In the familiar limit of copper superfilling, each face of a trench keeps its own adsorbed accelerator while growth shortens the face, so the short floor is enriched faster than the long wall. Suppose an experiment finds much weaker floor enrichment. Either surface diffusion has carried accelerator to the wall, or accelerator has been lost everywhere at the same rate. The model below compares both with the familiar limit (grey), for a trench 100 nm wide and 200 nm deep whose flat faces all grow at 2 nm/s, with a closed mouth.

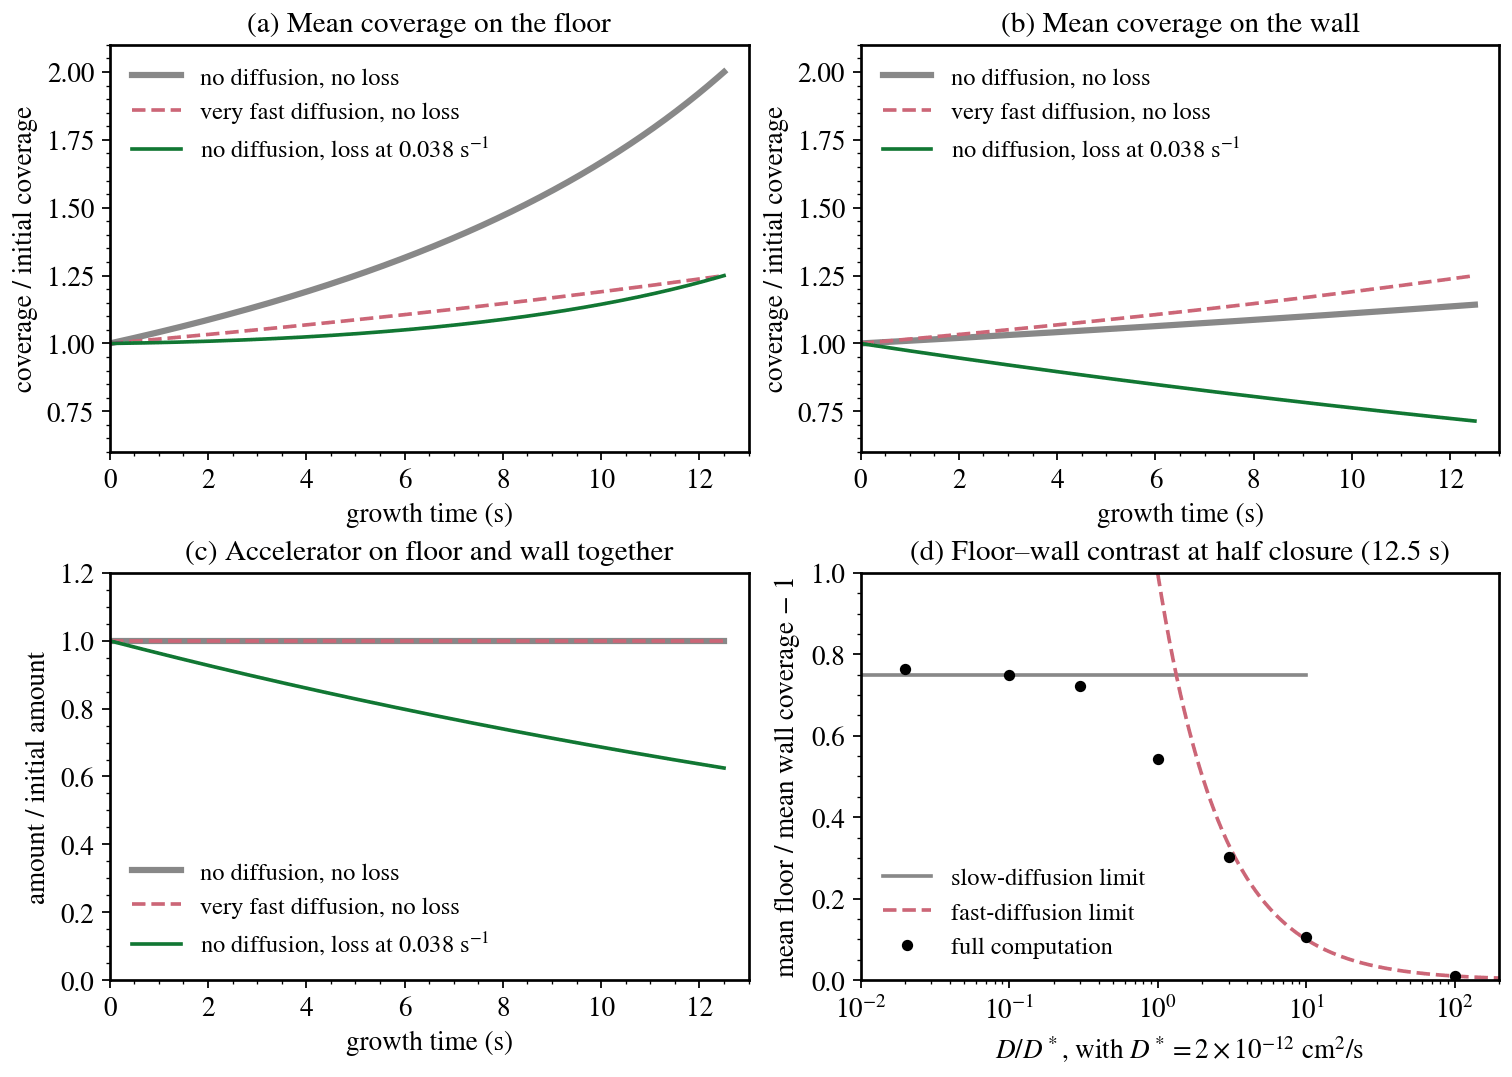

The loss rate was chosen so that the dashed and green curves in (a) meet at half closure. A floor measurement at that moment therefore cannot separate the explanations. An earlier one could, but the curves are never more than about 0.06 apart.

**What carries over.** With uniform loss, the floor-to-wall ratio of the familiar limit survives, because both coverages shrink by the same factor. With diffusion, the total amount survives, because accelerator only moves between faces.

**What changes.** Diffusion alters the ratio; loss alters the total. The wall registers both. Follow the dashed and green curves in (b) to 12.5 s and note on which side of 1 each one ends. Their separation there is about nine times the widest gap in (a).

**The measurement.** Stop growth at 12.5 s and measure the mean coverage of floor and wall, $F$ and $W$, each relative to its starting value. The half floor is then 25 nm long and the wall 175 nm, so the fraction of accelerator remaining is

$$
\frac{25F+175W}{250}=0.1F+0.7W .
$$

Compare this with (c), and $F/W-1$ with (d). If both processes act, the contrast still gives the diffusivity $D$, and the remaining fraction gives the loss rate. On the plateau in (d), however, the contrast gives only an upper bound on $D$.

This separation requires uniform loss: exchange with the electrolyte that differs between floor and wall could change the ratio without any diffusion.